# Equivalent hot time of a cooling burner gas

A burner gas carrying C₂F₆ meets cold secondary air at 1800 K, and C₂F₆ goes on decomposing while the gas cools. From the surviving fractions this page infers the activation energy $E$ and the rate constant at 1800 K. It then expresses the whole cooling path as an equivalent time at the entry temperature.

## Data

The readings below were made for this exercise and are rounded as data are. The surviving fraction $S$ is the molar flow of C₂F₆ leaving the cooling section divided by the molar flow entering it. Dilution by itself changes neither molar flow, so it does not count as destruction.

| Run | Entry temperature $T_0$ (K) | Surviving fraction $S$ |
|---|---|---|
| H | 1800 | 0.150 |
| M | 1750 | 0.421 |
| L | 1700 | 0.682 |

In each run the air is metered so that the temperature falls linearly at $q$ = 100 K/ms, down to 1000 K. The standard errors are 0.005 in each $S$, 3 K in each $T_0$ and 3 % in the common $q$. They are taken as independent. Runs H and L fix the parameters; run M is kept for a check.

## Model

Premises:

- The gas is uniform across the stream and moves without axial mixing.
- C₂F₆ is lost irreversibly and to first order.
- The rate constant depends on temperature alone:

$$k(T)=\kappa\,\exp\left[-\theta\left(\frac1T-\frac1{T_r}\right)\right],\qquad \theta=\frac ER .$$

Here $R$ is the gas constant, $T_r$ = 1800 K is a fixed reference and $\kappa=k(T_r)$. The unknowns are $\theta$ and $\kappa$.

First-order loss gives $S=e^{-X}$ with the exposure $X=\int k\,dt$. Since $dT=-q\,dt$, the exposure is $1/q$ times the integral of $k$ over temperature. Extend that integral down to $T=0$, set $x=\theta/T_0$ and substitute $T=T_0/s$:

$$X=\frac1q\int_0^{T_0}k\,dT=\frac{k(T_0)}{q}\,T_0\,e^{x}E_2(x),\qquad E_n(x)=\int_1^\infty \frac{e^{-xs}}{s^n}\,ds .$$

With the temperature width $w=T_0/x=RT_0^2/E$ this becomes

$$X=k(T_0)\,\frac{w}{q}\,F(x),\qquad F(x)=x e^xE_2(x)=\int_0^\infty\frac{e^{-z}}{(1+z/x)^2}\,dz. \tag{1}$$

The last form follows from $z=x(s-1)$. Because $1-2z/x\le(1+z/x)^{-2}\le1$, the factor obeys $1-2/x\le F\le1$. For $E\gg RT_0$ it therefore tends to 1, and

$$X\simeq k(T_0)\,\frac{RT_0^2}{Eq}.$$

The equivalent hot time is $t_{\rm eq}=X/k(T_0)=wF/q$: holding the gas at $T_0$ for $t_{\rm eq}$ gives the same destruction as the cooling path.

## Step 1: activation energy

The exposures are $X=-\ln S$, which gives $X_H$ = 1.90 and $X_L$ = 0.383. Dividing equation (1) for run H by the same equation for run L removes $\kappa$ and $q$:

$$\ln\frac{X_H}{X_L}=\theta\left(\frac1{T_L}-\frac1{T_H}\right)+2\ln\frac{T_H}{T_L}+\ln\frac{F(\theta/T_H)}{F(\theta/T_L)}. \tag{2}$$

Dropping the last term gives a first estimate in closed form, $E$ = 378.2 kJ/mol. Solving equation (2) in full gives

**$E$ = 379.2 kJ/mol.**

The solution is unique. The derivative of the right side with respect to $\theta$ is

$$B=\beta_L-\beta_H,\qquad \beta=\left\langle\frac1T\right\rangle=\frac{E_1(x)}{T_0E_2(x)},$$

where the average is weighted by $k$ over the range from 0 to $T_0$. Raising $T_0$ adds hotter gas to this average and lowers $\beta$, so $B>0$ and the right side rises steadily with $\theta$.

Varying $q$ at one entry temperature could not replace this step. Equation (1) then gives the same product $Xq$ in every run, which leaves $\theta$ and $\kappa$ unseparated.

## Step 2: rate constant and hot time

At run H, $w$ = 71.0 K and $F$ = 0.929. Equation (1) gives

**$\kappa=qX_H/(wF)$ = 2870 s⁻¹** and **$t_{\rm eq}$ = 0.660 ms.**

Gas held at $T_0$ reaches the final surviving fraction of run H at $t_{\rm eq}$, while the cooling gas approaches the same value more slowly and levels off there. The curves show the surviving fraction against time after entry for $T_0$ = 1800 K, with the cooling gas losing 100 K/ms and both using the inferred $E$ and $\kappa$.

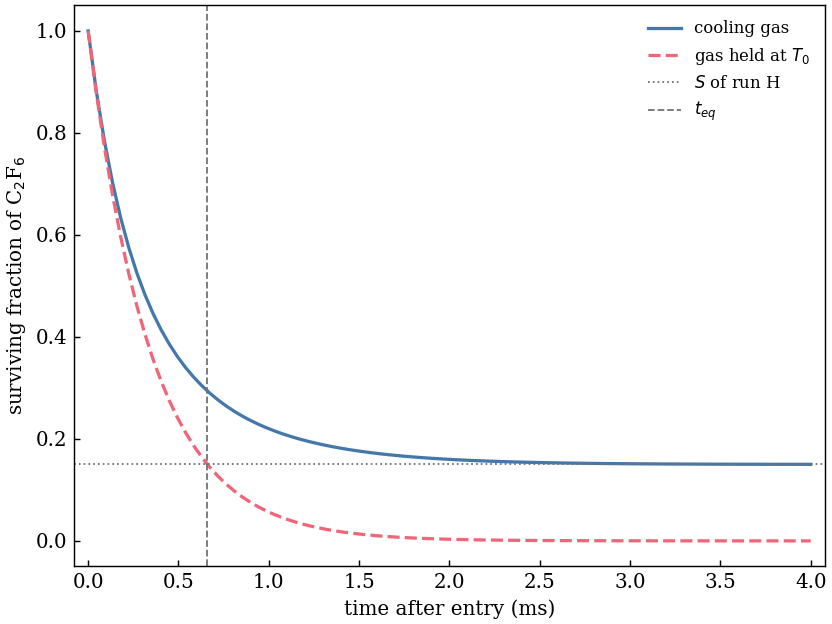

Setting $F=1$ would lower the inferred $\kappa$ by 7.1 %.

The extension to $T=0$ can now be checked. The factor $(1+z/x)^{-2}$ in equation (1) falls with $z$, so the share of exposure added below the final temperature $T_e$ is less than $\exp[-\theta(1/T_e-1/T_0)]$. For run L, which has the largest bound, this is 7.0 × 10⁻⁹.

## Step 3: how errors carry through

Let $d$ denote a small change in a datum. From $X=-\ln S$, a change in $S$ gives $d\ln X=-dS/(SX)$. Differentiating the integral of $k$ with respect to its upper limit gives the sensitivity to entry temperature:

$$g=\frac{\partial\ln X}{\partial T_0}=\frac1{wF}.$$

Combine the two data of each run into $h=d\ln X-g\,dT_0$. The differentials of equations (2) and (1) are then

$$d\theta=\frac{h_H-h_L}{B},\qquad d\ln\kappa=(1+c)h_H-c\,h_L+d\ln q,\qquad c=\frac{\beta_H-1/T_r}{B}.$$

The variance of $h$ in each run is

$$v=\left(\frac{\sigma_S}{SX}\right)^2+(g\sigma_T)^2 ,$$

and independence of the errors gives

$$\sigma_E=\frac{R\sqrt{v_H+v_L}}{B},\qquad \sigma_{\ln\kappa}^2=(1+c)^2v_H+c^2v_L+\left(\frac{\sigma_q}{q}\right)^2 .$$

| Contribution to $\sqrt v$ | Run H | Run L |
|---|---|---|
| Surviving fraction, $\sigma_S/(SX)$ | 0.0176 | 0.0192 |
| Entry temperature, $g\sigma_T$ | 0.0454 | 0.0508 |

The results are $\sigma_E$ = 19 kJ/mol and a relative error in $\kappa$ of 9.1 %. The common error in $q$ enters $\kappa$ but cancels from $E$.

The temperature term is the larger one in both runs. Even with perfect readings of $S$, $\sigma_E$ would still be 17 kJ/mol.

The two inferred parameters share the errors $h_H$ and $h_L$. Their correlation coefficient is

$$\rho=\frac{(1+c)v_H+c\,v_L}{\sqrt{v_H+v_L}\;\sigma_{\ln\kappa}},$$

which is 0.86 here. Carry it along when you use $E$ and $\kappa$ together to predict $k$ at another temperature.

## Check with run M

The inferred parameters predict $S$ = 0.418 for entry at 1750 K. The reading is 0.421, and the difference is smaller than the reading error of 0.005.

## Where the exposure is collected

Let the gas cool by $m$ widths, to $T'=T_0-mw$. The share of the exposure collected by then is

$$f_m=1-\frac{T'E_2(\theta/T')}{T_0E_2(\theta/T_0)}\;\longrightarrow\;1-e^{-m}\qquad (x\to\infty,\ m\ \text{fixed}).$$

The limit follows because $k(T_0-u)/k(T_0)=\exp\{-(u/w)/(1-u/T_0)\}$ tends to $e^{-u/w}$ when $u/w$ is fixed and $w/T_0=1/x$ tends to zero.

For run H the first width gives 67 % of the exposure and the first three give 97 %. The width $w$ is thus a decay scale for the rate constant, and 33 % of the exposure lies beyond it. To capture the three-width share, the linear cooling must be controlled over the first 213 K of the temperature drop.